When two energy curves share one derivative, start by asking which experiment that derivative describes. Here $\varepsilon$ is the correlation energy per electron of a uniform, unpolarized electron gas, and $r_s$ is the radius of a sphere holding one electron on average. The potential $v$ is the change in total correlation energy when one electron is added at fixed volume. All curves follow the Hedin–Lundqvist model; the dashed one has an extra term $K(r_s/21)^3$, put in by hand.

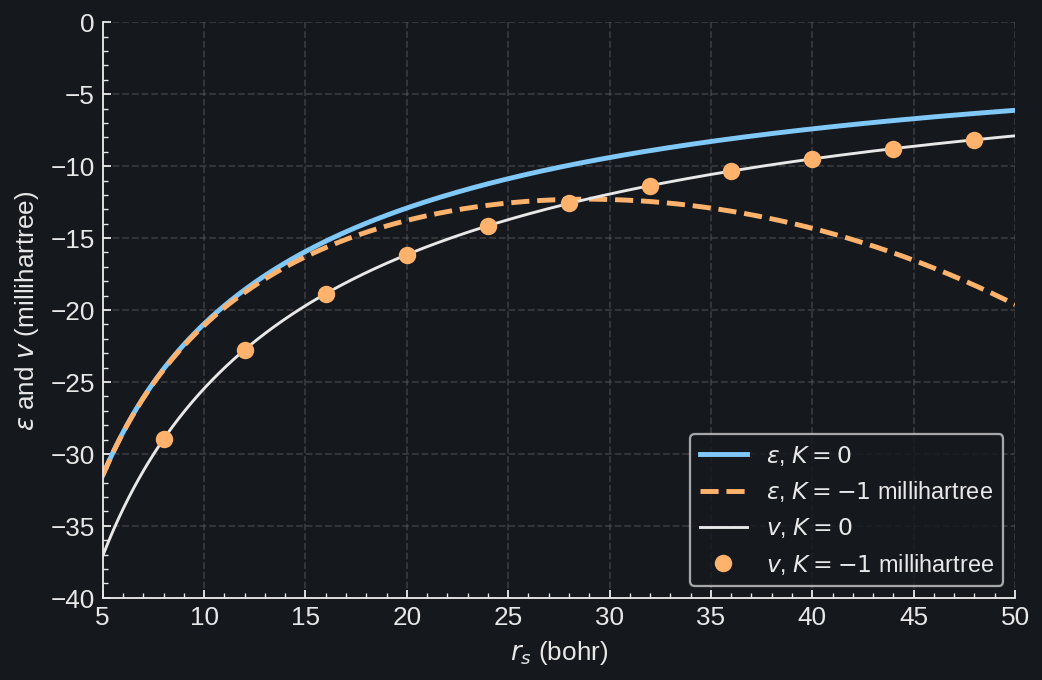

**1. Find what coincides.** The orange dots sit on the white line. Adding electrons at fixed volume therefore cannot reveal $K$, however precisely it is done.

**2. Find what separates.** At $r_s=20$ the dashed curve lies about 0.9 millihartree below the blue one. Now measure the gap at 40: it is about eight times as large, and so is the volume per electron. The extra term is a fixed energy per volume, present even in an empty box. Requiring empty space to have no correlation energy sets $K=0$.

**3. Link slope to crossing.** The curves obey

$$v-\varepsilon=-\frac{r_s}{3}\frac{d\varepsilon}{dr_s}.$$

Where white lies below an energy curve, that energy rises with $r_s$; where white lies above, it falls. Check this at the top of the dashed curve.

**4. Plan the deciding calculation.** Keep the electron number fixed and change the volume. Avoid $r_s=20$: another parametrization, Perdew–Wang, gives −11.5 millihartree there, about 1.4 above the blue curve. That disagreement between models exceeds the gap you want to detect.

Instead, compute the correlation energy per electron at $r_s=35$ and 45 with an independent many-body method, keeping the gas a uniform, unpolarized fluid at both densities. Subtract the first energy from the second; a constant offset in the method cancels. Follow the blue and dashed curves between these radii to get the two predicted changes, which differ in sign. A rise supports $K=0$; a fall of several millihartree supports $K=-1$ millihartree.